ALUMINIUM ENRICHMENT AND COMPOSITION FLOOR OF AlGaN UNDER GALLIUM LOSS

Question

A film of AlₓGa₁₋ₓN grows in hydrogen. Aluminium arrives at rate A and gallium at rate B, while gallium leaves the surface at rate D(1−x). Find the steady aluminium fraction x, show that it exceeds the arrival fraction A/(A+B), and find its limit as A → 0⁺. Evaluate the result for a model surface at 1100 °C.

Conventions and premises

All rates count atoms per unit surface area per unit time. A, B and D are positive and constant. The fraction x refers to the cation sites, so that the gallium fraction is 1−x.

P1. A and B count the atoms that enter the surface layer. Every aluminium atom that enters stays in the film.

P2. Gallium loss is represented by the overall reaction

GaN(solid) + (3/2)H₂ → Ga(vapour) + NH₃.

The gallium vapour is carried away and does not return.

P3. Temperature and gas composition are fixed, and each surface gallium atom has the same probability k per unit time of being removed, whatever its neighbours. With N cation sites per unit area, the loss rate is kN(1−x). Hence D = kN, which is the loss rate of a surface with x = 0.

P4. Ammonia supplies enough nitrogen for every retained cation, so the cation balance sets the growth rate.

P5. Growth is steady: the surface layer and the material buried beneath it have the same composition x, and the net growth rate G is positive.

Part 1. Cation balance (3 marks)

By P1, aluminium is incorporated at rate A. By P1 to P3, gallium is incorporated at the net rate B − D(1−x). Their sum is the growth rate:

G = A + B − D(1−x).   (1)

By P5, a fraction x of the incorporated cations is aluminium:

xG = A.   (2)

Substituting (1) into (2) gives

x[A + B − D(1−x)] = A,

and collecting powers of x gives

Dx² + (A+B−D)x − A = 0.   (3)

Part 2. Choice of root (3 marks)

Define

S = √[(A+B−D)² + 4AD].

The quantity under the root is positive because A and D are positive. The two solutions of (3) are therefore real:

x = [D − A − B ± S]/(2D).

Their product is −A/D, which is negative, so one solution is positive and the other negative. The left side of (3) equals −A at x = 0 and B at x = 1. It changes sign between these points, so the positive solution lies between 0 and 1. Since S is positive, the upper sign gives the larger solution, which is the positive one:

x = [D − A − B + √((A+B−D)² + 4AD)]/(2D).   (4)

Multiplying numerator and denominator by A+B−D+S gives an equivalent form. The numerator becomes S² − (A+B−D)² = 4AD, and hence

x = A/[(A+B−D+S)/2].   (5)

Equations (2) and (5) then give the growth rate:

G = A/x = (A+B−D+S)/2.   (6)

This is positive because S > |A+B−D|, as P5 requires. The net gallium incorporation rate is G(1−x), which is also positive. The solution thus describes a growing alloy for every positive A, B and D.

Part 3. Stability of the steady composition (2 marks)

Let the surface layer be well mixed and hold a constant number N of cations per unit area. Close to the steady state G remains positive, and the layer passes material of its own composition x into the film below. Its aluminium balance is

N dx/dt = A − x[A + B − D(1−x)].

The derivative of the right side with respect to x is

−(A+B−D) − 2Dx.

At the composition (4), 2Dx = D−A−B+S, so this derivative equals −S. A small deviation δ therefore obeys

dδ/dt = −(S/N)δ,

and decays as exp(−St/N). The steady composition is stable against small disturbances.

Part 4. Aluminium enrichment (3 marks)

Without gallium loss the film would have the arrival fraction

x₀ = A/(A+B).

Rearranging (3) gives

(A+B)x = A + Dx(1−x).

Division by A+B yields

x − x₀ = Dx(1−x)/(A+B).   (7)

Because 0 < x < 1 and D > 0, the right side is positive. Gallium loss therefore enriches the film in aluminium. As D → 0, the right side of (7) vanishes and x → x₀.

To find how the composition responds to D, differentiate (3) at fixed A and B:

(2Dx + A + B − D)(∂x/∂D) + x² − x = 0.

The bracket equals S by (4), so

∂x/∂D = x(1−x)/S > 0.   (8)

A larger loss coefficient gives a larger aluminium fraction.

Part 5. Limit of vanishing aluminium arrival (4 marks)

Keep B and D fixed and let A → 0⁺. Then S → |B−D|, and (4) gives

x → [D − B + |B−D|]/(2D).

The absolute value separates three cases.

Case D < B. Here |B−D| = B−D, and x → 0. Equation (5) supplies the leading term: its denominator tends to B−D, so x/A → 1/(B−D).

Case D = B. Equation (3) becomes Bx² = A(1−x), or

x²/(1−x) = A/B.

Thus x → 0, with x/√(A/B) → 1.

Case D > B. Here |B−D| = D−B, and

x → x_f = 1 − B/D > 0.   (9)

The aluminium fraction tends to a positive value although the aluminium arrival rate tends to zero. Equation (2) resolves the apparent conflict: G = A/x → 0, so the growth rate vanishes in proportion to A. At x = x_f the gallium loss D(1−x_f) equals B, and the whole gallium arrival is removed.

The limit must be distinguished from setting A = 0 at the outset. With A = 0 and x = x_f, equation (1) gives G = 0, so no film is deposited. With A = 0 and x = 0, it gives G = B−D < 0, so a GaN surface is etched. The value x_f is the limiting composition of films grown with positive A.

Part 6. Proof that the limit is a floor (3 marks)

Solve (3) for A instead of x:

A = x[B/(1−x) − D].   (10)

A and x are positive, so the bracket must be positive. This requires B > D(1−x), or

x > 1 − B/D.   (11)

For D > B, every steadily growing film therefore has x > x_f. No choice of positive A gives a composition at or below x_f while B and D are held fixed.

The approach to the floor follows by differentiating (3) with respect to A:

S(∂x/∂A) + x − 1 = 0, hence ∂x/∂A = (1−x)/S > 0.   (12)

The composition falls steadily towards x_f as A is reduced. At the floor 1−x = B/D and S = D−B, so the initial slope is

(∂x/∂A) at A → 0⁺ = B/[D(D−B)].   (13)

A film with less aluminium requires a change in B or D. For a chosen x between 0 and 1, equation (10) gives the required gallium arrival rate:

B = (1−x)(D + A/x).   (14)

Part 7. Numerical illustration (2 marks)

Take a model AlGaN surface at 1100 °C in hydrogen. The exercise sets A = 2 nm⁻² s⁻¹ and B = 10 nm⁻² s⁻¹. The loss coefficient at this temperature and gas composition is an assumed parameter, D = 16 nm⁻² s⁻¹. The compositions and rates below are results of this model.

The arrival fraction is

x₀ = A/(A+B) = 0.167.

The square root is S = 12 nm⁻² s⁻¹, and equation (4) gives

x = 0.500.

Gallium leaves at D(1−x) = 8 nm⁻² s⁻¹, so its net incorporation rate is 2 nm⁻² s⁻¹. Adding the aluminium rate gives G = 4 nm⁻² s⁻¹, in agreement with A/x.

Since D > B, the composition has a floor:

x_f = 1 − B/D = 0.375.

Now reduce the aluminium arrival rate to one tenth, A = 0.200 nm⁻² s⁻¹, with B and D unchanged. The arrival fraction falls to 0.0196, while equation (4) gives x = 0.394, still above the floor. The growth rate falls to 0.507 nm⁻² s⁻¹.

Finally, let the target be x = 0.2, which lies below this floor. With the original A and the same D, equation (14) requires B = 20.8 nm⁻² s⁻¹. This exceeds D, so the positive floor has been removed and the target composition is reached.

Loss coefficients D above, equal to and below B are compared in the plot of x against A, with B held at 10 nm⁻² s⁻¹. As A is reduced, only the curve with D > B levels off at a positive floor, while the other two fall towards zero. All three lie above the arrival fraction x₀.

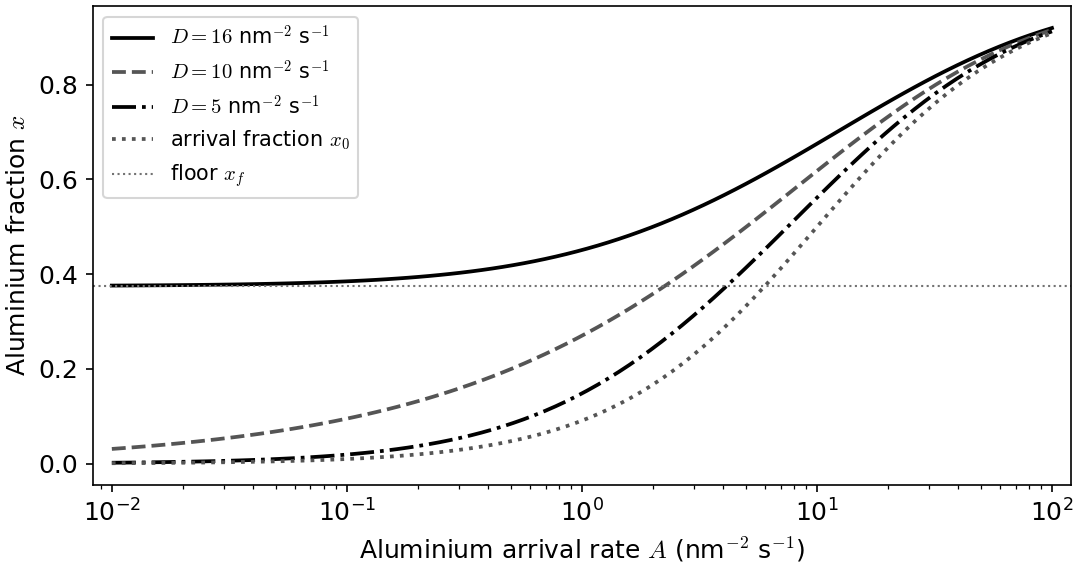

